# Rotation without incubation under a strong transverse spin torque

## The equation and its scales

**Student:** A perpendicular magnet starts at an energy minimum. I don't see how a current can move it before a thermal fluctuation has tilted it.

**Lecturer:** That depends on the direction of the spin polarisation. Take a macrospin, with unit vector $\mathbf m$ along the magnetisation and an anisotropy field $H_k m_z\hat{\mathbf z}$ that includes the demagnetising field. At $t=0$ a current in the underlayer switches on a damping-like torque of constant amplitude $H_{DL}>0$. It pulls $\mathbf m$ towards the polarisation direction $\boldsymbol\sigma=\hat{\mathbf y}$. With gyromagnetic ratio $\gamma>0$ and Gilbert damping $\alpha$,

$$\dot{\mathbf m}=-\gamma\mu_0H_k\,m_z\,\mathbf m\times\hat{\mathbf z}-\gamma\mu_0H_{DL}\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma)+\alpha\,\mathbf m\times\dot{\mathbf m}.\tag{1}$$

We assume no applied field, no field-like torque in this Gilbert form, and no thermal noise during the pulse. Until we discuss temperature, the initial state is $\mathbf m=\hat{\mathbf z}$.

**Student:** How many independent parameters does that leave?

**Lecturer:** Equation (1) contains two rates, $\gamma\mu_0H_k$ and $\gamma\mu_0H_{DL}$, and the pure number $\alpha$. One rate fixes the unit of time, and their ratio remains:

$$\tau=\frac{t}{t_0},\qquad t_0=\frac{1+\alpha^2}{\gamma\mu_0H_{DL}},\qquad h=\frac{H_k}{H_{DL}}.$$

The temperature $T$ enters the initial distribution through $\Delta=\mu_0M_sH_kV/2k_BT$, where $M_s$ is the saturation magnetisation and $V$ the volume. Each characteristic time is therefore $t_0$ times a function of $h$, $\alpha$ and $\Delta$.

For numbers, take a model of CoFeB on W with $\mu_0H_k$ = 0.1 T and $\mu_0H_{DL}$ = 0.5 T. Assume $\gamma=g\mu_B/\hbar$ with $g$ = 2, a damping $\alpha$ = 0.02 and a barrier $\Delta$ = 60. All numbers below belong to this model. It has $h$ = 0.20 and $t_0$ = 11.4 ps.

**Student:** Dimensional analysis cannot have given you the factor $1+\alpha^2$.

**Lecturer:** It comes from solving for $\dot{\mathbf m}$. Call the first two terms on the right of (1) $\mathbf N$. Take the cross product of (1) with $\mathbf m$ and substitute back, which gives $(1+\alpha^2)\dot{\mathbf m}=\mathbf N+\alpha\,\mathbf m\times\mathbf N$. With a prime for $d/d\tau$, the components are

$$\begin{aligned}m_x'&=-m_xm_y-h\,m_ym_z-\alpha m_z-\alpha h\,m_xm_z^2,\\ m_y'&=1-m_y^2+h\,m_xm_z-\alpha h\,m_ym_z^2,\\ m_z'&=-m_ym_z+\alpha m_x+\alpha h\,m_z(1-m_z^2).\end{aligned}\tag{2}$$

At $\mathbf m=\hat{\mathbf z}$ they give $\mathbf m'=(-\alpha,1,0)$. Differentiating the middle line once more yields $m_y=\tau-\alpha h\tau^2+O(\tau^3)$. The projection on $\boldsymbol\sigma$ leaves zero with unit slope, whatever $h$ is. No tilt is needed, because the spin torque is proportional to the sine of the angle between $\mathbf m$ and $\boldsymbol\sigma$, and that angle starts at $\pi/2$.

## Strong torque

**Student:** An initial slope says nothing about whether the magnet gets anywhere.

**Lecturer:** Then follow the whole motion, in coordinates built around $\boldsymbol\sigma$:

$$m_y=\tanh u,\qquad m_z=\operatorname{sech}u\,\cos\varphi,\qquad m_x=-\operatorname{sech}u\,\sin\varphi.$$

The start is $u=\varphi=0$, and (2) becomes

$$\begin{aligned}u'&=1-h\sin\varphi\cos\varphi-\alpha h\cos^2\varphi\,\tanh u,\\ \varphi'&=\alpha+h\cos^2\varphi\,\tanh u-\alpha h\sin\varphi\cos\varphi.\end{aligned}\tag{3}$$

For $h\to0$ the solution is $u=\tau$ and $\varphi=\alpha\tau$, so

$$\boxed{m_y=\tanh\frac{\gamma\mu_0H_{DL}\,t}{1+\alpha^2}}\tag{4}$$

For $\alpha\ll1$ this reduces to $\tanh(\gamma\mu_0H_{DL}t)$. At early times $m_y\approx\tau-\tau^3/3$, and at late times $m_y\approx1-2e^{-2\tau}$. The crossover is at $\tau=1$, where the initial tangent meets the final value.

A target $m_y=p$ is reached at $\tau_p=u_p\equiv\operatorname{artanh}p$. For $p$ = 0.9 that takes 16.7 ps. At fixed $\alpha$ and $p$, the product of torque amplitude and arrival time is constant in this limit.

**Student:** You set $h$ to zero, but ours is 0.20. What limits the error?

**Lecturer:** The first line of (3) does. At all times,

$$|u'-1|\le b\equiv h\left(\tfrac12+\alpha\right),$$

so for $b<1$ the arrival time obeys $u_p/(1+b)\le\tau_p\le u_p/(1-b)$. A sufficient condition for (4) is thus $H_{DL}\gg(\tfrac12+\alpha)H_k$. Our model has $b$ = 0.104, which places the arrival between 15.2 and 18.7 ps.

**Student:** So the anisotropy gives a correction of first order in $h$.

**Lecturer:** The bound allows one, but $\varphi$ starts at zero, so the factor $\sin\varphi$ is itself small. Equations (3) are unchanged when $\varphi$, $h$ and $\alpha$ all change sign. Hence $u$ contains no terms of odd total order in $h$ and $\alpha$. To first order the second line gives $\varphi=\alpha\tau+h\ln\cosh\tau$. Insert this in the first line and integrate:

$$u=\tau-h^2G(\tau)-\alpha hK(\tau),\tag{5}$$

$$G(\tau)=\int_0^\tau\ln\cosh v\,dv,\qquad K(\tau)=\frac{\tau^2}{2}+\ln\cosh\tau.$$

At fixed $\tau$ the remainder is of fourth order. To the same accuracy,

$$m_y=\tanh\tau-(h^2G+\alpha hK)\operatorname{sech}^2\tau,\qquad \tau_p=u_p+h^2G(u_p)+\alpha hK(u_p).$$

Both terms delay the arrival. In our model the $h^2$ term adds 1.2% and the $\alpha h$ term adds 0.52%, giving 17.0 ps. They are equal at $h=\alpha K(u_p)/G(u_p)$, which is 0.085 here. Below that value the correction linear in $h$ is the larger one; our model lies above it.

## Any anisotropy, without damping

**Student:** I distrust (5) at late times. $G$ starts as $\tau^3/6$, but it approaches $\tau^2/2-\tau\ln2+\pi^2/24$. Your correction eventually overtakes the leading term.

**Lecturer:** For $\alpha=0$ we can settle that without expanding. Define $s=-\ln m_z$. Equations (2) give $s'=m_y$ and $(m_x/m_z)'=-h\,m_y$, so $m_x/m_z=-hs$. Together with $|\mathbf m|=1$, this fixes the trajectory for any $h$:

$$m_z=e^{-s},\qquad m_x=-hs\,e^{-s},\qquad m_y^2=1-f(s),\qquad f(s)=(1+h^2s^2)e^{-2s}.\tag{6}$$

As long as $m_y$ stays positive, the time follows from $s'=m_y$:

$$\tau=\int_0^s\frac{dv}{\sqrt{1-f(v)}}.\tag{7}$$

For our $h$ and $p$, this integral gives $\tau_p$ = 1.4905. The expansion with $\alpha=0$ gives 1.4902, and the plain hyperbolic tangent gives 1.4722.

At late times $m_y\to1$, so $s$ grows at unit rate, and (6) gives

$$1-m_y\approx\tfrac12(1+h^2s^2)\,e^{-2s}.$$

The decay exponent survives, and the anisotropy changes the prefactor. The $h^2\tau^2/2$ that worried you is the first term in the expansion of $\tfrac12\ln(1+h^2s^2)$. The crossover is at $s=1/h$, where the remaining deviation from $\boldsymbol\sigma$ has equal components along $-\hat{\mathbf x}$ and $\hat{\mathbf z}$. In the undamped model that happens at 64.8 ps, when $1-m_y$ is already down to 4.5 × 10⁻⁵.

**Student:** But a weak current cannot pull the magnet all the way over. Where is the threshold?

**Lecturer:** Put (6) into the middle line of (2):

$$m_y'=-\frac12\frac{df}{ds}=e^{-2s}\left[1-h^2s(1-s)\right].$$

Since $s(1-s)\le\tfrac14$, the projection rises monotonically for $h<2$. For $h>2$ the bracket vanishes at

$$s_\pm=\tfrac12\left(1\pm\sqrt{1-4/h^2}\right).$$

The projection peaks at $s_-$ and then falls, while $f$ climbs to a maximum at $s_+$. The magnet still gets through if $f(s_+)<1$.

At either root $1+h^2s^2=1/(1-s)$. The marginal case $f(s_+)=1$ therefore requires

$$e^{-2s_c}=1-s_c,\qquad h_c=\frac{1}{\sqrt{s_c(1-s_c)}}.$$

The nonzero solution is $s_c$ = 0.797, which gives $h_c$ = 2.49. Because $f$ increases with $h$ at every $s>0$, this is the single threshold for a current step without damping. With our anisotropy, the magnet reaches $\boldsymbol\sigma$ for $\mu_0H_{DL}$ above 40.2 mT, and does so monotonically above 50 mT. Our drive is 12.4 times the threshold.

The arrival time is almost flat at small $h$, where our model lies, so the plain hyperbolic tangent already gives nearly the right value. The plot shows $\tau_p$ against $h$ for $p$ = 0.9 and $\alpha=0$, from the integral (7) and from the expansion $u_p+h^2G(u_p)$. At larger $h$ the expansion falls short, and the exact time climbs steeply as $h$ approaches $h_c$ = 2.49.

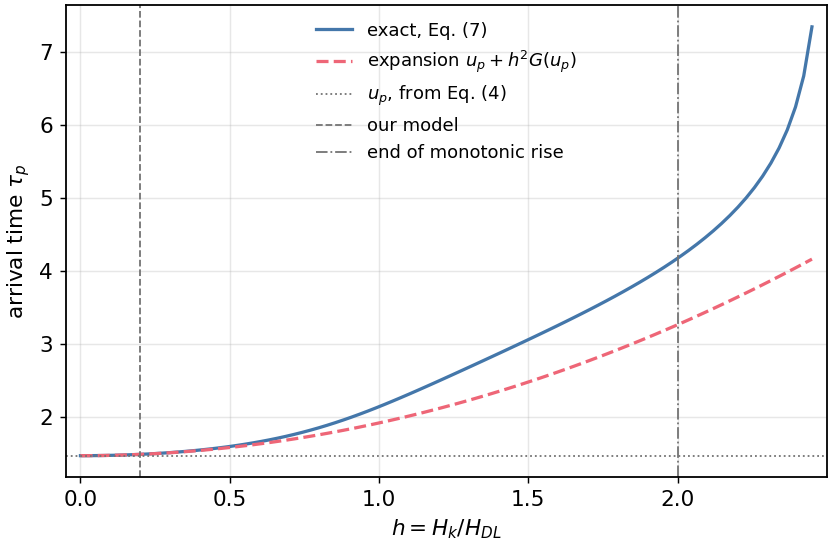

**Student:** And below threshold? You claimed a unit initial slope for every $h$.

**Lecturer:** The slope stays, but the motion turns back at the first positive root of $f=1$. For $h\gg1$, $s$ remains of order $h^{-2}$, and (6) reduces to $(s')^2\approx2s-h^2s^2$. The solution is $s=(1-\cos h\tau)/h^2$, so

$$m_y\approx\frac{\sin h\tau}{h}=\frac{H_{DL}}{H_k}\sin(\gamma\mu_0H_kt).$$

The linear growth now ends at $\tau\sim1/h$, a time set by the anisotropy. The correction to the amplitude comes from evaluating (6) at $s_-$:

$$m_y^2=1-\frac{e^{-2s_-}}{1-s_-}=s_-(1-s_-)+\frac{s_-^3}{3}+\dots$$

With $s_-(1-s_-)=h^{-2}$, the peak projection is $h^{-1}\left[1+1/(6h^4)+\dots\right]$.

## Weak and strong damping

**Student:** The torque is called damping-like. Shouldn't more damping make it faster?

**Lecturer:** Equation (4) says the opposite. For small $\alpha$ the rate is $\gamma\mu_0H_{DL}(1-\alpha^2+\dots)$, a reduction of 0.040% in our model. For large $\alpha$ it is $\gamma\mu_0H_{DL}\,\alpha^{-2}(1-\alpha^{-2}+\dots)$. The crossover is at $\alpha=1$, where the rate is halved. Damping also turns the path into a spiral about $\boldsymbol\sigma$, since $\varphi=\alpha\tau$.

With anisotropy, the product $\alpha h$ decides the stability of the end point. Linearise (2) about $\mathbf m=\hat{\mathbf y}$:

$$\begin{pmatrix}m_x'\\ m_z'\end{pmatrix}=\begin{pmatrix}-1&-(h+\alpha)\\ \alpha&\alpha h-1\end{pmatrix}\begin{pmatrix}m_x\\ m_z\end{pmatrix}.$$

The determinant is $1+\alpha^2$ and the trace is $\alpha h-2$. The end point attracts for $\alpha h<2$ and repels for $\alpha h>2$. Our model has $\alpha h$ = 0.0040, on the stable side.

## Temperature

**Student:** At finite temperature the magnet is tilted whether you need it or not. Doesn't that bring a random waiting time back?

**Lecturer:** Keep the anisotropy in the initial distribution, and treat the motion at zeroth order in $h$. Then $u=\tau+u_0$, where $u_0$ is the inverse hyperbolic tangent of the initial projection on $\boldsymbol\sigma$. A tilt shifts the curve (4) in time and leaves its shape alone.

Let $\theta$ be the initial angle from $\hat{\mathbf z}$, with Boltzmann weight $e^{-\Delta\sin^2\theta}$ per solid angle on the upper hemisphere. By symmetry $\langle u_0\rangle=0$. For $\xi=\sin^2\theta$ the weight is proportional to $e^{-\Delta\xi}(1-\xi)^{-1/2}d\xi$. At large $\Delta$, expanding the square root gives

$$\langle\xi\rangle\approx\frac1\Delta+\frac1{2\Delta^2},\qquad\langle\xi^2\rangle\approx\frac{2}{\Delta^2}.$$

The azimuthal averages are $\langle m_y^2\rangle=\langle\xi\rangle/2$ and $\langle m_y^4\rangle=3\langle\xi^2\rangle/8$. With $u_0^2=m_y^2+\tfrac23m_y^4+\dots$, we obtain

$$\langle u_0^2\rangle=\frac1{2\Delta}\left(1+\frac{3}{2\Delta}+\dots\right).$$

In our model the root-mean-square time shift is 1.05 ps.

For small $\Delta$ the weight relative to a uniform distribution is $1+\Delta(m_z^2-\tfrac13)$. Averaged at fixed $m_y$, it becomes $1+\Delta(1-3m_y^2)/6$. Integrating $\operatorname{artanh}^2m_y$ against this from 0 to 1 gives $\langle u_0^2\rangle\approx\pi^2/12-\Delta/6$. The leading terms of the two regimes cross at $\Delta=6/\pi^2$.

**Student:** Then where does an incubation time come from? At $h=0$ your solution holds for any direction of $\boldsymbol\sigma$, including the collinear one.

**Lecturer:** It does, but the starting point differs. For $\boldsymbol\sigma=-\hat{\mathbf z}$ the initial projection is $-\cos\theta$, so $u_0=-\ln\cot(\theta/2)$. The projection passes through zero after a delay $\tau_d=\ln\cot(\theta/2)$, which diverges as the tilt vanishes.

At large $\Delta$ we have $\tau_d\approx\tfrac12\ln(4/\xi)$, with $\xi$ exponentially distributed. Then $\ln(\Delta\xi)$ has mean $-C$, where $C$ is Euler's constant, and variance $\pi^2/6$. To leading order,

$$\langle\tau_d\rangle=\tfrac12\left[\ln(4\Delta)+C\right],\qquad\operatorname{var}\tau_d=\frac{\pi^2}{24}.$$

With the same $t_0$ and $\Delta$, the mean delay is 34.5 ps and its standard deviation is 7.3 ps. The delay alone exceeds the whole transverse rotation to our target. As $\Delta$ grows, the collinear delay increases logarithmically and its spread tends to a constant. The transverse shift has zero mean, and its spread falls as $\Delta^{-1/2}$.

## What the rotation achieves

**Student:** So this cell writes a bit in 17.0 ps?

**Lecturer:** That is the time to bring the projection on $\boldsymbol\sigma$ to 0.9. The end point lies on the equator, midway between the two stored states. Equation (1) is unchanged by a half turn about $\hat{\mathbf y}$, which sends $(m_x,m_z)$ to $(-m_x,-m_z)$, and this holds for any time dependence of $H_{DL}$. Solutions that start from $+\hat{\mathbf z}$ and $-\hat{\mathbf z}$ therefore have opposite $m_z$ at every later time, during the pulse and after it. Both approach $\boldsymbol\sigma$ without incubation, but writing a state independent of the previous one requires an additional term that breaks this symmetry.